## Appendix: Site number, disorder width and freezing temperature from occupation ratios

### A.1 Data and task

A model amorphous semiconductor contains a cluster of $M$ localized sites and one separate reference trap. The site energies $E_1,\dots,E_M$ are independent draws from a Gaussian distribution with standard deviation $\sigma$, and they stay fixed during the measurement. Energies are counted from the mean of this distribution, and the trap lies at $-\Delta$. One carrier is shared between cluster and trap in thermal equilibrium. Each site and the trap offer it one state, up to a common degeneracy that cancels in ratios.

The measured quantity is the ratio $R(T)$ of the time spent in the cluster to the time spent in the trap. The following values were made for this exercise and rounded as data are.

| $T$ (K) | $R$ |
|---|---|
| 280 | 1.22 |
| 320 | 7.46 |
| 360 | 38.7 |
| 400 | 139 |

Each ratio has an independent relative standard uncertainty $s=$ 0.04. The trap depth is $\Delta=$ 600 meV with standard uncertainty $\delta\Delta=$ 2 meV, common to all four readings.

The task is to infer $M$ and $\sigma$, to locate the temperature at which the carrier freezes into a few sites, and to carry the errors through to these results.

### A.2 The random energy model

With $\beta=1/(kT)$, the partition function of the cluster is $Z=\sum_i e^{-\beta E_i}$. To connect it with the random energy model, write
$$M=2^N,\qquad \sigma^2=\frac{NJ^2}{2},\qquad P(E)=\frac{e^{-E^2/(NJ^2)}}{\sqrt{\pi N J^2}} .$$
Here $N=\log_2 M$ is a measure of the number of sites and need not be an integer. The thermodynamic limit is $N\to\infty$ at fixed $J$ and $T$.

**Entropy.** The expected number of levels with energy per unit $N$ near $e=E/N$ is, to exponential order, $e^{Ns(e)}$ with
$$s(e)=\ln 2-\frac{e^2}{J^2}.$$
Let $e_0=J\sqrt{\ln 2}$ be the positive zero of $s$. For $|e|<e_0$ the expected number in a narrow energy slice grows exponentially. The actual number is binomial, so its variance is at most its mean, and its relative fluctuation vanishes in the limit. Beyond $e_0$ by any fixed amount, the expected number of levels tends to zero. By Markov's inequality the probability of finding any level there tends to zero too. Thus $s(e)$ is the entropy per unit $N$, in units of $k$, on the interval $|e|\le e_0$, and the lowest level is $-Ne_0$ to leading order.

**Free energy.** The largest term of the partition sum gives
$$\frac{\ln Z}{N}\to\max_{|e|\le e_0}\left[s(e)-\beta e\right].$$
The stationary point is $e_*=-\beta J^2/2$. It lies inside the interval if $\beta<\beta_c=2\sqrt{\ln2}/J$. For larger $\beta$ the maximum sits at the edge $-e_0$. The free energy per unit $N$ is therefore
$$f=\begin{cases}-kT\ln2-\dfrac{J^2}{4kT}, & T>T_c,\\ -J\sqrt{\ln2}, & T<T_c,\end{cases}\qquad kT_c=\frac{J}{2\sqrt{\ln2}} .$$

**Entropy crisis.** Above $T_c$, $-\partial f/\partial T=k[\ln2-J^2/(4k^2T^2)]$. This entropy falls to zero at $T_c$, and its formula would give negative values below. The edge of the spectrum prevents this: below $T_c$ the entropy per unit $N$ is zero. The entropy is continuous at $T_c$, whereas the heat capacity per unit $N$ drops from $2k\ln2$ to zero.

In terms of the unknowns $L=\ln M$ and $\sigma$, the freezing temperature is
$$kT_c=\frac{\sigma}{\sqrt{2L}} .$$

### A.3 A linear relation for finite $M$

The readings belong to one cluster with a finite number of sites. Their analysis can use the finite-$M$ moments of $Z$ instead of the limit $N\to\infty$. The Gaussian average gives
$$\langle Z\rangle=M e^{\beta^2\sigma^2/2}.$$
For two temperatures, the terms of $\langle Z(\beta_i)Z(\beta_j)\rangle$ that involve different sites factorize, and the terms with equal sites do not. Hence
$$\frac{\langle Z(\beta_i)Z(\beta_j)\rangle}{\langle Z(\beta_i)\rangle\langle Z(\beta_j)\rangle}-1=\frac{e^{\beta_i\beta_j\sigma^2}-1}{M}\equiv v_{ij}.$$
The relative variance $v_{ii}$ vanishes in the thermodynamic limit when $\beta_i^2\sigma^2<\ln M$, which means $T_i>\sqrt2\,T_c$. To first order in the relative deviation $\eta=Z/\langle Z\rangle-1$,
$$\ln Z=L+\frac{\beta^2\sigma^2}{2}+\eta .$$
The disorder of the particular cluster thus enters as a random error $\eta$ with mean zero and covariance $v_{ij}$.

The weight of the trap is $e^{\beta\Delta}$, so $R=Ze^{-\beta\Delta}$. Choose a reference temperature $T_0=$ 300 K as a scale, and define
$$y_i=\ln R_i+\frac{\Delta}{kT_i},\qquad x_i=\left(\frac{T_0}{T_i}\right)^2,\qquad b=\frac{\sigma^2}{2k^2T_0^2}.$$
Apart from errors, the data then obey the straight line
$$y_i=L+b\,x_i .$$
Its intercept counts the sites, and its slope measures the disorder. The corresponding entropy is $S/k=L-bx$. It vanishes at $x_c=L/b$, so that
$$T_c=T_0\sqrt{\frac{b}{L}} .$$
This agrees with $kT_c=\sigma/\sqrt{2L}$, and $T_0$ cancels.

### A.4 Inversion

The readings become:

| $T$ (K) | $x$ | $y$ |
|---|---|---|
| 280 | 1.1480 | 25.066 |
| 320 | 0.8789 | 23.768 |
| 360 | 0.6944 | 22.997 |
| 400 | 0.5625 | 22.341 |

Since $\delta(\ln R)=\delta R/R$ to first order, all four values $y_i$ have the same reading error $s$. An unweighted least-squares fit minimizes $\sum_i(y_i-L-bx_i)^2$. Setting the two derivatives to zero gives
$$b=\frac{\sum_i(x_i-\bar x)(y_i-\bar y)}{S_{xx}},\qquad L=\bar y-b\bar x,\qquad S_{xx}=\sum_i(x_i-\bar x)^2,$$
where bars denote means over the four readings. The result is $b=$ 4.613 and $L=$ 19.76. From these follow

- the disorder width $\sigma=kT_0\sqrt{2b}=$ 78.5 meV;
- the number of sites $M=e^L=$ 3.8 × 10⁸;
- the freezing temperature $T_c=$ 145.0 K;
- the parameters $N=L/\ln2=$ 28.5 and $J=\sigma\sqrt{2/N}=$ 20.8 meV of the random energy model.

The lowest measured temperature lies above $\sqrt2\,T_c=$ 205.0 K, as the relative-variance condition requires. At that reading the fitted entropy is still $S/k=$ 14.5. The freezing temperature therefore comes from continuing the entropy down to its zero.

The entropy falls ever more steeply on cooling until it reaches zero at $T_c$, well below the lowest reading at 280 K. The curve shows $S/k=L-b(T_0/T)^2$ with the fitted values $L=$ 19.76 and $b=$ 4.613 held fixed; below $T_c$ it is set to zero, as in the limiting model.

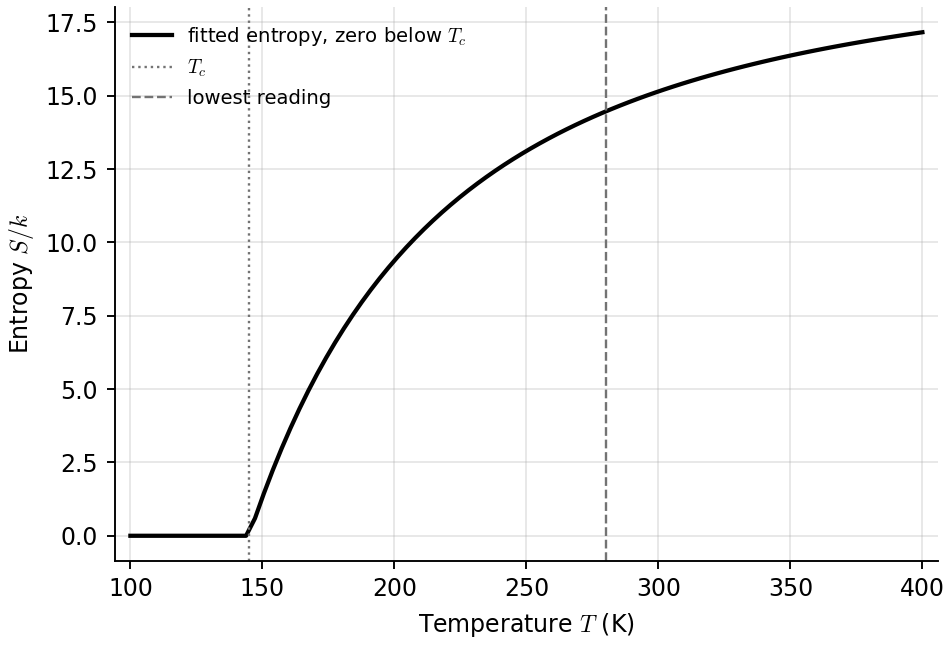

The residuals $r_i=y_i-L-bx_i$ test the straight line. With reading errors alone, the expectation of $\sum_i r_i^2/s^2$ is the number of readings less the number of fitted parameters, that is, two. For Gaussian reading errors its standard deviation is also two. The data give 2.17, which lies within one standard deviation of the expectation.

### A.5 How the errors carry through

**From readings to fit parameters.** The fit is linear in $y$. Let $X$ be the matrix with rows $(1,x_i)$. Then
$$\begin{pmatrix}L\\ b\end{pmatrix}=Ky,\qquad K=(X^{\mathsf T}X)^{-1}X^{\mathsf T}.$$
If the errors of $y$ have covariance matrix $C$, those of $(L,b)$ have covariance matrix $V=KCK^{\mathsf T}$. Reading errors, trap depth and cluster disorder are taken as independent of one another, so their covariances add:
$$C_{ij}=s^2\delta_{ij}+\frac{(\delta\Delta)^2}{k^2T_iT_j}+\frac{e^{\sigma^2/(k^2T_iT_j)}-1}{M}.$$
The second term is fully correlated, because an error in $\Delta$ moves every $y_i$ in the same direction. The third is evaluated at the fitted $\sigma$ and $M$.

For the reading errors alone, the matrix product reduces to
$$V_{bb}=\frac{s^2}{S_{xx}},\qquad V_{LL}=s^2\left(\frac14+\frac{\bar x^2}{S_{xx}}\right),\qquad V_{Lb}=-\frac{s^2\bar x}{S_{xx}} .$$
The temperature range enters through $S_{xx}$. If the four temperatures approach one another, $S_{xx}$ tends to zero and both variances diverge. The combination $L+b\bar x=\bar y$ keeps the finite variance $s^2/4$. The negative covariance has the same origin: a line tilted upward about its centre has a lower intercept.

**From fit parameters to physical quantities.** Differentiating $\sigma\propto\sqrt b$, $M=e^L$ and $T_c\propto\sqrt{b/L}$ gives
$$\frac{\delta\sigma}{\sigma}=\frac{\delta b}{2b},\qquad \delta(\ln M)=\delta L,\qquad \frac{\delta T_c}{T_c}=\frac12\left(\frac{\delta b}{b}-\frac{\delta L}{L}\right).$$
The variance of the freezing temperature is therefore
$$\left(\frac{\Delta T_c}{T_c}\right)^2=\frac14\left(\frac{V_{bb}}{b^2}+\frac{V_{LL}}{L^2}-\frac{2V_{Lb}}{bL}\right),$$
where $\Delta T_c$ is the standard uncertainty of $T_c$. A negative $V_{Lb}$ increases it. Since $J=2\sqrt{\ln2}\,kT_c$, the relative uncertainty of $J$ is the same.

The three sources contribute the following standard uncertainties.

| Source | $L$ | $\sigma$ (meV) | $T_c$ (K) |
|---|---|---|---|
| readings | 0.077 | 0.77 | 1.71 |
| trap depth | 0.035 | 0.36 | 0.54 |
| cluster disorder | 0.010 | 0.14 | 0.30 |
| combined | 0.085 | 0.87 | 1.81 |

The combined values are roots of sums of squares. For all three quantities the readings contribute most.

The inferred parameters are thus $\sigma=$ 78.5 ± 0.9 meV, $\ln M=$ 19.76 ± 0.09 and $T_c=$ 145.0 ± 1.8 K. One standard uncertainty in $\ln M$ multiplies or divides $M$ by 1.09. An additive error of the intercept thus becomes a factor in the number of sites.

### A.6 Consequences for the frozen phase

**Ground-state energy.** In the thermodynamic limit the frozen free energy is $F_0=Nf=-\sigma\sqrt{2L}$ to leading order. The fitted parameters give -494 meV. Because $|F_0|\propto\sqrt{bL}$, its relative error is $\frac12(\delta b/b+\delta L/L)$. The covariance now enters with the opposite sign to that in $T_c$. The combined $V_{Lb}$ is negative here, so the relative uncertainty of $F_0$, 0.98 %, is smaller than that of $T_c$, 1.3 %.

**Level density near the edge.** The concentration of the carrier is measured by the participation ratio
$$Y=\sum_i p_i^2,\qquad p_i=\frac{e^{-\beta E_i}}{Z}.$$
It equals 1 for a carrier on one site and $1/n$ for equal occupation of $n$ sites. To find its disorder average below $T_c$, write $E=-A+\varepsilon$ and choose $A$ so that the mean level density at $\varepsilon=0$ is $\beta_c$. The condition $MP(-A)=\beta_c$, with $\sigma\beta_c=\sqrt{2L}$, gives
$$A=\sigma\sqrt{2L-\ln(4\pi L)} .$$
The mean density is then $\beta_c\,e^{a\varepsilon-\varepsilon^2/(2\sigma^2)}$ with $a=A/\sigma^2$. In the thermodynamic limit $a\to\beta_c$ and $\sigma\to\infty$. The independent levels near the edge thus become a Poisson process with density $\beta_ce^{\beta_c\varepsilon}$. For $\beta>\beta_c$, the mean Boltzmann weight $e^{-\beta\varepsilon}$ of all levels above a cutoff $\varepsilon=\Lambda$ is at most $\beta_ce^{-(\beta-a)\Lambda}/(\beta-a)$. It vanishes uniformly for large $N$ as $\Lambda$ grows, so the levels near the edge determine $Y$.

**Average participation ratio.** Set $w=e^{-\beta\varepsilon}$ and $m=\beta_c/\beta=T/T_c$. Changing variables turns the level density into the weight density $\rho(w)=m\,w^{-1-m}$. With $W=\sum_i w_i$ and $1/W^2=\int_0^\infty t\,e^{-tW}dt$, the Poisson averages yield
$$\langle Y\rangle=\int_0^\infty dt\,t\left[\int_0^\infty dw\,\rho(w)\,w^2e^{-tw}\right]\exp\left[-\int_0^\infty dw\,\rho(w)(1-e^{-tw})\right].$$
The first inner integral is $m\Gamma(2-m)t^{m-2}$. The second, after integration by parts, is $\Gamma(1-m)t^m$. Therefore
$$\langle Y\rangle=m\Gamma(2-m)\int_0^\infty dt\,t^{m-1}e^{-\Gamma(1-m)t^m}=\frac{\Gamma(2-m)}{\Gamma(1-m)}=1-\frac{T}{T_c}.$$

At a chosen temperature of 80 K this limiting law gives $\langle Y\rangle=$ 0.448. Its propagated standard uncertainty is $(T/T_c)(\Delta T_c/T_c)=$ 0.007.

**Finite number of sites.** The propagated uncertainty does not include the replacement of $a$ by $\beta_c$. At the inferred $M$,
$$\frac{a}{\beta_c}=\sqrt{1-\frac{\ln(4\pi L)}{2L}}$$
equals 0.928. Keeping the slope $a$ while still dropping the quadratic term in the exponent repeats the calculation with $m=a/\beta$. At the same temperature it gives $\langle Y\rangle=$ 0.488. This shift exceeds the propagated uncertainty. The quoted $T_c$ is accordingly the zero of the high-temperature entropy and the freezing point of the limiting model, while the participation ratio of the finite cluster needs its own correction for the number of sites.